# How fast does phosphorus pile up at an oxide–silicon interface at 900 °C?

## Question

Silicon uniformly doped with phosphorus is covered by an oxide glass and annealed at 900 °C. Sites at the interface trap phosphorus. Let $C(x,t)$ be the number of phosphorus atoms per unit volume in the silicon, and $\Gamma(t)$ the number per unit area on the interface sites. My exercise sets four premises:

1. The silicon fills the half-space $x>0$, and the interface at $x=0$ does not move.
2. Phosphorus diffuses in the silicon with a constant diffusivity $D$ and without drift. At $t=0$ its concentration is $C_0$ at every $x>0$.
3. The interface sites are empty at $t=0$. They are dilute, and for $t>0$ they are in local equilibrium with the adjacent silicon, so that $\Gamma(t)=L\,C(0,t)$ with a constant length $L$.
4. The glass side is blocked: no phosphorus passes between the interface and the glass.

The entries marked "assumed" are round parameters of a model system at the anneal temperature, so the numerical results belong to that model.

| Quantity | Value | Status |
|---|---|---|
| Initial concentration $C_0$ | 10¹⁸ cm⁻³ | given |
| Anneal time $t_1$ | 3600 s (one hour) | given |
| Diffusivity in silicon $D$ | 10⁻¹⁵ cm²/s | assumed |
| Segregation length $L$ | 50 nm | assumed |
| Areal density of sites $N_s$ | 2 × 10¹⁴ cm⁻² | assumed |
| Diffusivity in the glass $D_g$, for part (e) | 10⁻¹⁷ cm²/s | assumed |
| Silicon-to-glass concentration ratio $m$ at equilibrium, for part (e) | 10 | assumed |

**(a)** Derive $\Gamma(t)$ and $C(x,t)$.

**(b)** Find $\Gamma$ and the profile in the silicon after one hour.

**(c)** Find the times at which the interface holds one half and nine tenths of its final amount.

**(d)** Check that the sites stay dilute.

**(e)** Drop premise 4 and let an initially undoped glass take up phosphorus. How much does $\Gamma$ change?

Two things stop me. The conditions $\Gamma(0)=0$ and $C=C_0$ seem to contradict $\Gamma=LC$. And can I write the filling as $LC_0(1-e^{-t/\tau})$ with some time constant $\tau$?

## Answer

Under premises 1 to 4 the interface fills as

$$\Gamma(t)=LC_0\left[1-\exp\!\left(\frac{Dt}{L^2}\right)\operatorname{erfc}\!\left(\frac{\sqrt{Dt}}{L}\right)\right],$$

where $\operatorname{erfc}z=(2/\sqrt\pi)\int_z^\infty e^{-v^2}\,dv$. This law starts as $\sqrt t$ and approaches its limit as $1/\sqrt t$, so no choice of time constant turns it into a simple exponential. The derivation follows, and then the numbers.

### Setting up the equations

In the silicon the flux in the $+x$ direction is $-D\,\partial C/\partial x$, and conservation of atoms gives

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},\qquad C(x,0)=C_0,\qquad C(\infty,t)=C_0 .$$

The interface receives the flux that travels in the $-x$ direction. With the glass side blocked, all of it stays on the sites:

$$\frac{d\Gamma}{dt}=D\left.\frac{\partial C}{\partial x}\right|_{x=0},\qquad \Gamma(t)=L\,C(0,t),\qquad \Gamma(0)=0 .$$

Your first difficulty is resolved by the ranges on which the conditions hold. The initial value $C_0$ is prescribed for $x>0$, and local equilibrium is prescribed for $t>0$. Since $\Gamma$ grows continuously from zero, the concentration at the interface starts from $C(0,0^+)=0$. The profile therefore begins as a step at $x=0$, and the boundary concentration then recovers in proportion to $\Gamma$.

By the equilibrium relation, $L$ is the thickness of a silicon layer of concentration $C(0,t)$ that contains as many atoms as the interface. It sets the length scale of the problem, and $\tau=L^2/D$ sets the time scale. Define

$$\xi=\frac xL,\qquad \theta=\frac t\tau,\qquad w=1-\frac{C}{C_0},\qquad F=\frac{\Gamma}{LC_0}.$$

Here $w$ is the fractional deficit in the silicon and $F$ is the filling of the interface relative to $LC_0$. The equations become

$$\frac{\partial w}{\partial\theta}=\frac{\partial^2w}{\partial\xi^2},\qquad \frac{dF}{d\theta}=-\left.\frac{\partial w}{\partial\xi}\right|_{\xi=0},\qquad F=1-w(0,\theta), \tag{1}$$

with $w(\xi,0)=0$ for $\xi>0$, $w(\infty,\theta)=0$ and $F(0)=0$. No parameter remains in them.

### (a) The filling law

Take the Laplace transform in $\theta$, written $\bar w(\xi,p)=\int_0^\infty e^{-p\theta}w\,d\theta$. The diffusion equation becomes $p\bar w=\partial^2\bar w/\partial\xi^2$, and the solution that vanishes at large depth is

$$\bar w=A(p)\,e^{-\xi\sqrt p}.$$

The transform of $dF/d\theta$ is $p\bar F-F(0)=p\bar F$, which is where the empty initial state enters. The two interface conditions in (1) now read

$$p\bar F=\sqrt p\,A,\qquad \bar F=\frac1p-A .$$

Eliminating $\bar F$ gives $1-pA=\sqrt p\,A$, so

$$A=\frac{1}{\sqrt p\,(1+\sqrt p)},\qquad \bar F=\frac{1}{p\,(1+\sqrt p)}. \tag{2}$$

To invert, write $1/(1+\sqrt p)=\int_0^\infty e^{-(1+\sqrt p)\eta}\,d\eta$. Then

$$\bar w=\int_0^\infty e^{-\eta}\,\frac{e^{-(\xi+\eta)\sqrt p}}{\sqrt p}\,d\eta .$$

For $k\ge0$, the function $e^{-k\sqrt p}/\sqrt p$ is the Laplace transform of the diffusion kernel $e^{-k^2/4\theta}/\sqrt{\pi\theta}$. Inverting under the integral sign gives

$$w(\xi,\theta)=\frac1{\sqrt{\pi\theta}}\int_0^\infty \exp\!\left[-\eta-\frac{(\xi+\eta)^2}{4\theta}\right]d\eta . \tag{3}$$

Complete the square in the exponent:

$$\eta+\frac{(\xi+\eta)^2}{4\theta}=\frac{(\eta+\xi+2\theta)^2}{4\theta}-\xi-\theta .$$

The substitution $v=(\eta+\xi+2\theta)/(2\sqrt\theta)$ turns (3) into

$$w=e^{\xi+\theta}\operatorname{erfc}\!\left(\frac{\xi}{2\sqrt\theta}+\sqrt\theta\right).$$

In the original variables the profile is

$$C(x,t)=C_0\left[1-\exp\!\left(\frac xL+\frac{Dt}{L^2}\right)\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}+\frac{\sqrt{Dt}}{L}\right)\right]. \tag{4}$$

Setting $x=0$ and multiplying by $L$ gives the filling law:

$$\boxed{\;\Gamma(t)=LC_0\,f(u),\qquad f(u)=1-e^{u^2}\operatorname{erfc}u,\qquad u=\frac{\sqrt{Dt}}{L}\;} \tag{5}$$

**Conservation check.** Differentiating the closed form of $w$ gives

$$\frac{\partial w}{\partial\xi}=w-\frac{e^{-\xi^2/4\theta}}{\sqrt{\pi\theta}} .$$

Integrate this over $\xi$ from zero to infinity. The left side gives $-w(0,\theta)$ and the Gaussian term integrates to one, so $\int_0^\infty w\,d\xi=1-w(0,\theta)=F$. With dimensions restored,

$$\int_0^\infty\left[C_0-C(x,t)\right]dx=\Gamma(t).$$

The atoms on the interface equal in number those missing from the silicon.

### Early and late times

Put $\xi=0$ and $\eta=2uv$ in (3), with $u=\sqrt\theta$:

$$1-f(u)=\frac2{\sqrt\pi}\int_0^\infty e^{-v^2}e^{-2uv}\,dv . \tag{6}$$

The right side falls monotonically from one to zero as $u$ grows. Hence $\Gamma$ rises monotonically from zero to the final amount $LC_0$.

For early times, insert $1-y<e^{-y}<1-y+y^2/2$ with $y=2uv>0$ into (6). The Gaussian integrals give

$$\frac{2u}{\sqrt\pi}-u^2<f(u)<\frac{2u}{\sqrt\pi}.$$

For $u\ll1$ this means $\Gamma\simeq2C_0\sqrt{Dt/\pi}$. The length $L$ has dropped out, because the nearly empty interface holds $C(0,t)$ near zero and the uptake is set by the diffusive supply.

For late times, insert $1-v^2<e^{-v^2}<1$ into (6) instead:

$$\frac1{\sqrt\pi\,u}\left(1-\frac1{2u^2}\right)<1-f(u)<\frac1{\sqrt\pi\,u}. \tag{7}$$

For $u\gg1$ the unfilled fraction is therefore $1-f\simeq L/\sqrt{\pi Dt}$, a power law in time.

### (b) The state after one hour

The scales of the problem are:

- Final amount: $LC_0$ = (5.00 × 10⁻⁶ cm)(10¹⁸ cm⁻³) = 5.00 × 10¹² cm⁻².
- Time scale: $\tau=L^2/D$ = (5.00 × 10⁻⁶ cm)² / (10⁻¹⁵ cm²/s) = 25000 s, or 6.94 h.
- Diffusion length: $\sqrt{Dt_1}$ = [(10⁻¹⁵ cm²/s)(3600 s)]$^{1/2}$ = 1.90 × 10⁻⁶ cm = 19.0 nm.

The argument of the filling law is $u_1$ = (19.0 nm)/(50 nm) = 0.3795. With $e^{u_1^2}$ = 1.155 and $\operatorname{erfc}u_1$ = 0.5915, equation (5) gives $f(u_1)$ = 0.317. The interface then holds

$\Gamma(t_1)$ = (5.00 × 10¹² cm⁻²) × 0.317 = **1.58 × 10¹² cm⁻²**.

The adjacent silicon has the concentration

$C(0,t_1)=\Gamma(t_1)/L$ = (1.58 × 10¹² cm⁻²)/(5.00 × 10⁻⁶ cm) = **3.17 × 10¹⁷ cm⁻³**.

Equation (4) gives the rest of the profile:

| Depth $x$ (nm) | $C/C_0$ | $C$ (cm⁻³) |
|---|---|---|
| 0 | 0.317 | 3.17 × 10¹⁷ |
| 10 | 0.488 | 4.88 × 10¹⁷ |
| 20 | 0.656 | 6.56 × 10¹⁷ |
| 40 | 0.890 | 8.90 × 10¹⁷ |
| 80 | 0.998 | 9.98 × 10¹⁷ |

The pile-up on the sites is thus accompanied by a phosphorus-poor layer in the silicon. Solving (4) numerically for the depth at which the deficit $C_0-C$ has fallen to half its interface value gives 20.2 nm.

### (c) Filling times

Because $f$ is monotonic, each filling fraction corresponds to one value of $u$, and the time follows from $t=u^2\tau$. Numerical solution of (5) gives:

- $f=1/2$ at $u$ = 0.7691, so $t_{1/2}$ = 0.591 × (25000 s) = 1.48 × 10⁴ s, or **4.11 h**.
- $f=9/10$ at $u$ = 5.555, so $t_{9/10}$ = 30.9 × (25000 s) = 7.71 × 10⁵ s, or **214 h**.

As a check, the upper bound in (7) requires $t_{9/10}<10^2\tau/\pi$, which is 221 h, and the root satisfies this.

The course of the filling is:

| $t$ (s) | $u$ | $f(u)$ | $\Gamma$ (cm⁻²) |
|---|---|---|---|
| 60 | 0.0490 | 0.0530 | 2.65 × 10¹¹ |
| 600 | 0.155 | 0.153 | 7.67 × 10¹¹ |
| 3600 | 0.379 | 0.317 | 1.58 × 10¹² |
| 36000 | 1.20 | 0.621 | 3.11 × 10¹² |
| 360000 | 3.79 | 0.856 | 4.28 × 10¹² |

These times settle your second question. The ratio $t_{9/10}/t_{1/2}$ is 52.2, independent of $D$, $L$ and $C_0$. For a simple exponential the same ratio is $\ln10/\ln2$ = 3.32, whatever its time constant. An exponential matched to the half-filling time would reach nine tenths after 13.6 h instead of 214 h.

Matching the exponential at the half-filling time gives $1-2^{-t/t_{1/2}}$, which the figure compares with the filling law (5) on a logarithmic time axis, for $D$ = 10⁻¹⁵ cm²/s and $L$ = 50 nm. The two curves cross only at $t_{1/2}$ = 1.48 × 10⁴ s. Before that time the true filling is ahead, because it starts as $\sqrt t$; afterwards it lags behind, because its unfilled fraction decays only as $1/\sqrt t$ at late times.

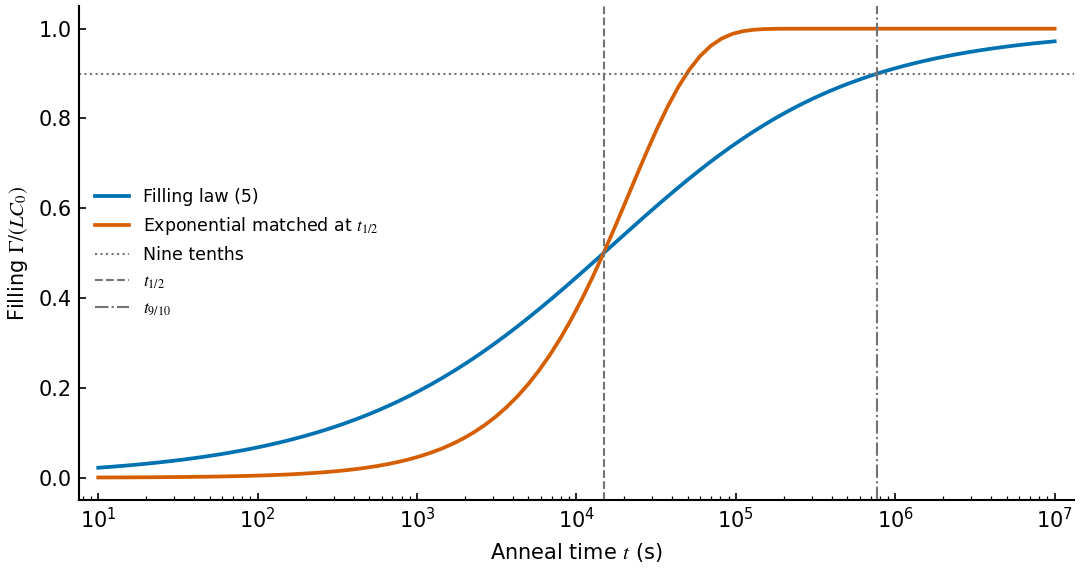

### (d) Are the sites dilute?

For $N_s$ independent, equivalent sites per unit area, each holding at most one atom, equilibrium is described by the Langmuir isotherm. Written with the initial slope $L$, it is

$$\Gamma_{\rm Langmuir}=\frac{LC}{1+LC/N_s}.$$

At a given adjacent concentration $C$, the linear law $LC$ exceeds this value by the fraction $LC/N_s$. Equation (5) keeps $C(0,t)$ below $C_0$, so throughout the anneal both this fraction and the occupancy $\Gamma/N_s$ stay below

$LC_0/N_s$ = (5.00 × 10¹² cm⁻²)/(2 × 10¹⁴ cm⁻²) = **2.50 %**.

After one hour the occupancy is 0.792 %. The data are therefore consistent with the dilute sites of premise 3.

### (e) When the glass takes up phosphorus

Let the glass fill $x<0$, with a concentration $C_g$ that is initially zero and a constant diffusivity $D_g$. Local equilibrium across the interface means $C_g(0,t)=C(0,t)/m$. The balance of the sites gains a loss term:

$$\frac{d\Gamma}{dt}=D\left.\frac{\partial C}{\partial x}\right|_{0^+}-D_g\left.\frac{\partial C_g}{\partial x}\right|_{0^-}.$$

In the same scaled variables, the transformed solution in the glass that vanishes as $\xi\to-\infty$ is

$$\bar C_g=\frac{C_0}{m}\,\bar F\,\exp\!\left(\xi\sqrt{pD/D_g}\right).$$

The transformed balance becomes

$$p\bar F=\sqrt p\,A-\kappa\sqrt p\,\bar F,\qquad \kappa=\frac1m\sqrt{\frac{D_g}{D}} .$$

Local equilibrium with the silicon still gives $A=1/p-\bar F$, so

$$\bar F=\frac1{p\,(1+\kappa+\sqrt p)} .$$

With $b=1+\kappa$, the scaling rule of the Laplace transform applied to (2) shows that $f(b\sqrt\theta)$ has the transform $b/[p(b+\sqrt p)]$. Therefore

$$\Gamma(t)=\frac{LC_0}{1+\kappa}\,f\big((1+\kappa)\,u\big). \tag{8}$$

The function $f$ is unchanged, but the final amount is divided by $1+\kappa$ and the time scale by $(1+\kappa)^2$. Equation (5) is the case $\kappa=0$, which is what premise 4 imposes.

For the assumed glass,

$\kappa$ = [(10⁻¹⁷ cm²/s)/(10⁻¹⁵ cm²/s)]$^{1/2}$ / 10 = 0.0100.

After one hour, (8) gives $\Gamma$ = 1.580 × 10¹² cm⁻², compared with 1.584 × 10¹² cm⁻² for the blocked glass, a reduction of **0.27 %**. The final amount falls from 5.00 × 10¹² cm⁻² to 4.95 × 10¹² cm⁻², a reduction by the fraction $\kappa/(1+\kappa)$ = **0.99 %**.